Berry curvature as a sum over states: limits and scaling for a donor spin

1. The curvature without differentiated eigenvectors

Let H(λ) be a Hermitian matrix that depends smoothly on real parameters λ_a, with orthonormal eigenvectors |m⟩ and eigenvalues E_m. The level n is non-degenerate throughout the region considered. With ∂_a = ∂/∂λ_a, its Berry connection and curvature are

A_a = i⟨n|∂_a n⟩,   Ω_ab = ∂_a A_b − ∂_b A_a.

By the adiabatic theorem, a system carried round a closed loop in level n acquires, in the limit of slow motion, the factor exp(iγ − (i/ħ)∫E_n dt), where γ = ∮ Σ_a A_a dλ_a. By Stokes' theorem γ equals, modulo 2π, the flux of Ω through a surface that spans the loop, oriented by the right-hand rule.

The second derivatives of |n⟩ cancel in Ω_ab, leaving Ω_ab = −2 Im⟨∂_a n|∂_b n⟩. Insert a complete set of eigenvectors between bra and ket. Normalisation makes ⟨n|∂_a n⟩ imaginary, so the term m = n is real and drops out. For m ≠ n, differentiating H|n⟩ = E_n|n⟩ and projecting on ⟨m| gives

⟨m|∂_b n⟩ = ⟨m|∂_b H|n⟩/(E_n − E_m).

Hence

Ω_ab = −2 Im Σ_(m≠n) ⟨n|∂_a H|m⟩⟨m|∂_b H|n⟩/(E_n − E_m)².   (1)

Every eigenvector appears once as a bra and once as a ket. Its phase cancels, so (1) is gauge invariant and can be evaluated with eigenvectors of arbitrary phase at a single point λ.

2. Dimensional analysis

The unit of energy cancels in (1). Thus Ω_ab has the dimension of 1/(λ_a λ_b), and its flux is a pure number. Multiplying H by a positive constant multiplies numerator and denominator alike, so the curvature depends on the energies in H through their ratios.

Let Δ be the distance from E_n to the nearest other level, and let σ_a² = Σ_(m≠n) |⟨m|∂_a H|n⟩|² be the variance of ∂_a H in the state n. The Cauchy–Schwarz inequality applied to (1) gives

|Ω_ab| ≤ 2σ_a σ_b/Δ².   (2)

Our model is an electron bound to a donor in a semiconductor. We assume a single orbital state, an isotropic g factor g > 0, and an isotropic hyperfine coupling J ≥ 0 to a nucleus of spin 1/2. The model has no nuclear Zeeman term and no relaxation. With the electron spin S and nuclear spin I in units of ħ,

H = κB e·S + J I·S,   κ = gμ_B,   (3)

where B is the magnitude of the field and e its direction. The parameters λ_a are the components B_x, B_y, B_z, and Z = κB is the Zeeman energy.

The field is tilted by an angle θ from the z axis and rotates about it:

B_x = B⊥ cos ωt,   B_y = −B⊥ sin ωt,   B_z > 0,   ω > 0.

This motion is clockwise seen from positive z, so γ = −∬Ω_xy dB_x dB_y over the disc of radius B⊥. The four energies κB⊥, κB_z, J and ħω form three independent ratios:

τ = B⊥/B_z = tan θ,   u = Z/J,   ε = ħω/Z.

The Hamiltonian (3) is unchanged when the field and both spins are rotated together. The curvature vector (Ω_yz, Ω_zx, Ω_xy) therefore points along e, and by its dimension it equals e/B² times a function of u. One evaluation of (1), with the field along z, determines that function.

3. Small and large tilt

First set J = 0, drop the nucleus from the state space, and take for n the upper electron level. With the field along z, n is |↑⟩, and the sum has the single term |↓⟩ at a distance Z. Since ∂_x H = κS_x, ∂_y H = κS_y, ⟨↑|S_x|↓⟩ = 1/2 and ⟨↓|S_y|↑⟩ = i/2,

Ω_xy = −2(κ²/4)/Z² = −1/(2B²).

The coupling κ has cancelled. Here σ_x = σ_y = κ/2 and Δ = Z, so the bound (2) is attained. For a general direction the curvature vector is −e/(2B²), and on the disc

Ω_xy = −B_z/[2(B_z² + B_x² + B_y²)^(3/2)].

Integration gives the phase of the electron alone,

γ_e = π[1 − (1 + τ²)^(−1/2)] = π(1 − cos θ),   (4)

with the limits

τ ≪ 1:   γ_e = (π/2)τ²[1 − 3τ²/4 + O(τ⁴)],
τ ≫ 1:   γ_e = π[1 − 1/τ + 1/(2τ³) + O(τ⁻⁵)].

At small tilt the phase is the area πB⊥² times the magnitude of the curvature at the centre. At large tilt it saturates, because the curvature falls as the inverse cube of the radius outside a core of radius B_z. The crossover lies at τ of order one, and half the limiting phase is reached at τ = √3. As B_z → 0 the peak curvature grows as 1/B_z² while the area of the core shrinks as B_z², which keeps the flux finite.

4. Weak and strong field

Now let J > 0 and take for n the highest level of the pair. With the field along z and double arrows for the nucleus, this is |↑⇑⟩, with E_n = J/4 + Z/2. The operators S_x and S_y turn it into |↓⇑⟩ with the amplitudes 1/2 and i/2. The state |↓⇓⟩, at J/4 − Z/2, therefore does not contribute to (1).

In the space spanned by |↑⇓⟩ and |↓⇑⟩, H has the diagonal elements −J/4 + Z/2 and −J/4 − Z/2 and the off-diagonal element J/2. With r = √(1 + u²), its eigenstates |±⟩ have the energies −J/4 ± Jr/2. Their distances Δ± below E_n and their probabilities p± of containing |↓⇑⟩ are

Δ± = (J/2)(1 + u ∓ r),   p± = (r ∓ u)/(2r).

Both gaps are positive for u > 0, so n is non-degenerate. Equation (1) becomes

Ω_xy = −(w₊ + w₋)/B²,   w± = Z²p±/(2Δ±²).

The identities (1 + u ∓ r)² = 2(r ∓ 1)(r ∓ u) and u² = (r − 1)(r + 1) reduce the weights to

w± = (1 ± 1/r)/2,   w₊ + w₋ = 1.   (5)

The curvature vector is thus −e/B² at every u, and the Berry phase is γ = 2γ_e. The field strength decides how the total is shared between the intermediate states. Expanding r gives, for u ≪ 1,

Δ₊ ≈ (Z/2)(1 − u/2),   Δ₋ ≈ J(1 + u/2),   w₋ ≈ (u²/4)(1 − 3u²/4).

In this limit |+⟩ becomes the middle member of the triplet and carries the whole sum. The state |−⟩ becomes the singlet, whose weight is suppressed by the square of Z/J. For u ≫ 1,

Δ₊ ≈ (J/2)(1 − 1/(2u)),   Δ₋ ≈ Z(1 + 1/(2u)),   w± ≈ (1 ± 1/u)/2.

Now |−⟩ is reached by an electron flip and supplies the weight 1/2 found in Section 3. The state |+⟩ is reached by a nuclear flip. Its probability p₊ ≈ 1/(4u²) tends to zero, but the factor Z²/(2Δ₊²) ≈ 2u² compensates, and it supplies the other half. A small matrix element is therefore no sufficient reason to drop a term from (1).

The two asymptotes of Δ₊, Z/2 and J/2, meet at u = 1, which defines the crossover field B₀ = J/κ. Since Δ₊ is the smallest gap, the bound (2) exceeds the true curvature by the factor Z²/(2Δ₊²). This factor tends to 2 in weak fields and grows as 2u² in strong fields.

Equation (5) gives γ = 2γ_e for arbitrarily small J > 0, whereas J = 0 gave γ_e. To connect the two results we keep ω finite.

5. Slow and fast rotation

Let F = S + I for the pair and F = S for the electron alone, and let s be the largest eigenvalue of F_z, which is 1 or 1/2 respectively. Then H(t) = exp(iωtF_z)H(0)exp(−iωtF_z). Substituting ψ = exp(iωtF_z)χ in the Schrödinger equation gives for χ the constant Hamiltonian

K = H(0) + ħωF_z.

Since exp(2πiF_z) = exp(2πis), a system prepared in an eigenvector of K returns to it after one period 2π/ω. Take the highest eigenvalue Λ of K, which tends to E_n as ω → 0. Define Φ as the phase gained in one period minus the adiabatic dynamical phase −2πE_n/(ħω):

Φ = 2π[s − (Λ − E_n)/(ħω)].   (6)

To first order in ω, Λ − E_n = ħωs cos θ. Hence Φ → 2πs(1 − cos θ), which reproduces both Berry phases without use of (1).

For the electron alone, E_n = Z/2 and Λ = (Z/2)√(1 + 2ε cos θ + ε²). Equation (6) then gives

Φ = 2γ_e/[1 + ε + √(1 + 2ε cos θ + ε²)],   (7)

with the limits

ε ≪ 1:   Φ/γ_e = 1 − ε(1 + cos θ)/2 + O(ε²),
ε ≫ 1:   Φ/γ_e = (1/ε)[1 − (1 + cos θ)/(2ε) + O(ε⁻²)].

The leading asymptotes meet at ε = 1, where Φ/γ_e = 1/(1 + cos(θ/2)). At small tilt (7) reduces to Φ/γ_e = 1/(1 + ε).

For the pair we work to order τ² and evaluate Z, u and ε at B⊥ = 0. The perturbation in K is κB⊥S_x. The term ħωF_z raises |↑⇑⟩ by ħω and leaves |±⟩ in place, so second-order perturbation theory gives

Λ = J/4 + Z/2 + ħω + (κB⊥/2)² Σ± p±/(Δ± + ħω).

The same expression at ω = 0 is E_n to this order. Inserting both in (6),

Φ = πτ²M,   M = Σ± w±/(1 + ħω/Δ±).   (8)

The number M is the effective spin projection that follows the field. Each term of the sum over states is cut off when ħω exceeds its own gap. With Δ₊ + Δ₋ = J + Z, Δ₊Δ₋ = JZ/2 and w₊Δ₊ + w₋Δ₋ = Z/2, the two terms combine to

1/M = 1 + ħω/(J + ħω) + 2ε.   (9)

The regimes and their leading corrections follow:

ħω ≪ J, Z:   M ≈ 1 − (u + 2)ε,
J ≪ ħω ≪ Z:   M ≈ (1/2)[1 + J/(2ħω) − ε],
ħω ≫ J, Z:   M ≈ (1/(2ε))(1 − 1/ε).

The middle regime requires a strong field, u ≫ 1. There M falls in two steps, from 1 to 1/2 near ħω = J/2 and from 1/2 towards zero near ħω = Z. The two corrections to the plateau cancel at ħω = √(JZ/2), the geometric mean of the gaps. In a weak field the term ħω/(J + ħω) is at most u/2 times 2ε, so M ≈ 1/(1 + 2ε), with a single step at ħω = Z/2.

Equation (9) also settles the limit J → 0. Taking ω → 0 first gives M = 1, and taking J → 0 first gives M = 1/2. The range of frequencies in which the nucleus follows the field shrinks to zero with J.

6. Numbers for the model donor

Assume g = 2 and J/h = 100 MHz. The following values belong to this model. They give κ/h = 28.0 GHz/T and a crossover field B₀ = 3.57 mT.

In a weak field of 0.5 mT along z, u = 0.140 and |Ω_xy| = 4.00 × 10⁶ T⁻². The singlet-like state has the weight w₋ = 0.00483, compared with 0.00490 from the leading term u²/4.

In a strong field of B_z = 100 mT, u = 28.0 and |Ω_xy| = 100 T⁻². The gaps are Δ₊/h = 49.1 MHz and Δ₋/h = 2.85 GHz. The nuclear-flip state has p₊ = 3.19 × 10⁻⁴, yet its weight is w₊ = 0.518. The bound (2) exceeds the curvature by a factor of 1620.

Adding B⊥ = 10 mT to the strong field gives τ = 0.10. Equation (4) yields γ_e = 0.01559 rad, compared with 0.01571 rad from the leading term, and the pair has γ = 0.03118 rad. The table compares M from (9) with Φ/(πτ²) from (6), where Λ is found by diagonalising the 4 × 4 matrix K at this tilt.

Regime | ω/2π in MHz | M from (9) | Φ/(πτ²) from (6)
slow | 1 | 0.989 | 0.982
ħω = Δ₊ | 49.1 | 0.733 | 0.728
ħω = √(Δ₊Δ₋) | 374 | 0.486 | 0.483
ħω = Δ₋ | 2850 | 0.250 | 0.249
fast | 30000 | 0.0427 | 0.0426

The last two columns agree within 1 percent in every row. At small tilt and slow rotation, Φ falls short of the Berry phase by the fraction ε for the electron alone and by (u + 2)ε for the pair. To reach its Berry phase with the same relative accuracy at this field, the pair must therefore be driven more slowly by the factor u + 2 = 30.0.

Compared with the electron alone, for which M = 1/[2(1 + ε)] at small tilt, the pair at B_z = 100 mT starts with twice the phase, loses the nuclear half near ω/2π = Δ₊/h and then falls with the electron near Δ₋/h. The figure shows these two steps of (9) against the rotation frequency for J/h = 100 MHz, with the tabulated values from (6) at τ = 0.10 as points. In the weak field of 0.5 mT the pair has no plateau at 1/2, and M falls in a single step near ħω = Z/2.

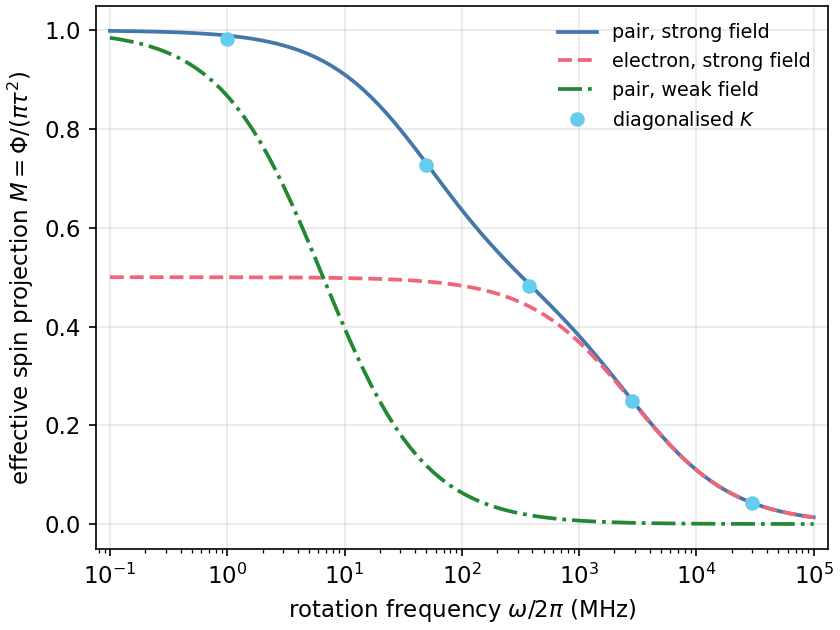

